Dear colleague,

The first calculation below is \textbf{wrong}: it adds island areas without correcting for overlap.

Model your $c$-plane GaN mesa as a wide, step-free plane on which one layer fills, with nothing nucleating on top. From $t=0$, nuclei appear independently and at random at a constant rate $J$ per unit uncovered area. Each grows from zero radius as a disc with constant edge speed $v$; discs that meet merge and cover their union. The coverage $\theta(t)$ is the probability that a point is covered, for points farther than $vt$ from the rim.

\textbf{The wrong attempt.} An island born at $t'$ has area $\pi v^2(t-t')^2$ at time $t$. Adding these areas gives
\begin{equation}
\theta_{\mathrm{wrong}}=\int_0^t J\pi v^2(t-t')^2\,dt'=\frac{\pi}{3}Jv^2t^3=\left(\frac{t}{\tau}\right)^3,
\label{eq:wrong}
\end{equation}
where
\begin{equation}
\tau=\left(\frac{3}{\pi Jv^2}\right)^{1/3}.
\label{eq:tau}
\end{equation}
The layer would close at $t=\tau$.

\textbf{The symptom.} A closed layer has no island edges left to advance, yet at $t=\tau$ this coverage still rises at the rate $3/\tau$. At $2\tau$ it reaches 8, impossible for a probability.

\textbf{The faulty line.} It is the first equality in Eq.~\eqref{eq:wrong}. A point lying under $k$ discs is counted $k$ times, and nuclei are admitted on ground already covered. The integral is the mean number $N$ of discs over a point, not the probability of having at least one.

\textbf{The mended derivation.} Keep the fictitious nuclei on covered ground, since they leave the union unchanged. One born at $t'$, at distance $d\le v(t'-t_0)$ from a nucleus born at $t_0$, later reaches no farther from that nucleus than
\begin{equation}
d+v(t-t')\le v(t-t_0),
\end{equation}
so its disc stays inside the older one. With them included, nucleation is a uniform Poisson process in area and time.

A point is covered at $t$ if some nucleus appeared at an earlier time $t'$ within distance $v(t-t')$ of it. The number $k$ of such events has the Poisson distribution
\begin{equation}
P_k=\frac{N^k}{k!}\,e^{-N},\qquad N=\left(\frac{t}{\tau}\right)^3.
\end{equation}
The wrong attempt computed $\sum_k kP_k=N$. Counting each covered point once gives instead
\begin{equation}
\theta=\sum_{k=1}^{\infty}P_k=1-e^{-N}=1-\exp\left(-\frac{\pi}{3}Jv^2t^3\right).
\label{eq:right}
\end{equation}
Now $\theta$ tends to 1 and its rate to zero. The expansion $\theta=N-N^2/2+\dots$ shows that Eq.~\eqref{eq:wrong} is its leading term at early times. A coverage $\theta$ is reached at
\begin{equation}
t_\theta=\tau\,[-\ln(1-\theta)]^{1/3},
\end{equation}
rather than at $\tau\theta^{1/3}$. Both times scale as $(Jv^2)^{-1/3}$, so checking that scaling would not expose the slip.

\textbf{The size of the error.} Take the assumed model values $J=10^{9}\,\mathrm{cm^{-2}\,s^{-1}}$ and $v=20\,\mathrm{nm\,s^{-1}}$; the resulting times belong to the model and are not measured properties of GaN. Equation~\eqref{eq:tau} gives $\tau=6.20$~s. If you stopped growth then, expecting a closed layer, Eq.~\eqref{eq:right} would leave you with $\theta=1-1/e=0.632$: the wrong coverage is 58.2\% too high.

The two coverages agree at early times and then part: the wrong one crosses 1 at $t=\tau$ and keeps rising, while the correct one bends over and approaches 1 from below. The curves are Eqs.~\eqref{eq:wrong} and \eqref{eq:right} against time on logarithmic axes, for $J=10^{9}\,\mathrm{cm^{-2}\,s^{-1}}$ and $v=20\,\mathrm{nm\,s^{-1}}$.

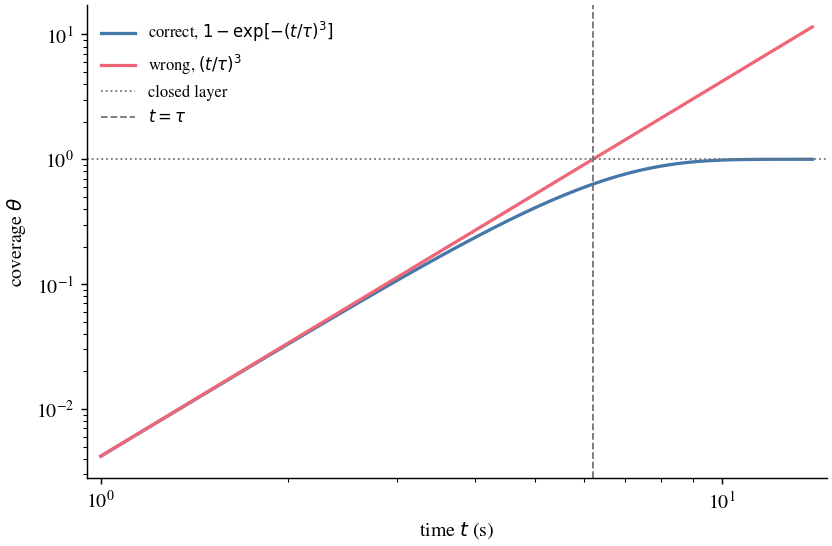

Half coverage takes 5.49~s instead of the wrongly predicted 4.92~s. A coverage of 0.99 takes 10.3~s instead of 6.18~s; this holds for points more than 206~nm from the rim. The wrong times are too short by 10.3\% and 40.1\%, respectively. Because $\tau$ cancels in the ratios, these percentages hold for any constant $J$ and $v$, provided the point lies farther than $vt_\theta$ from the rim.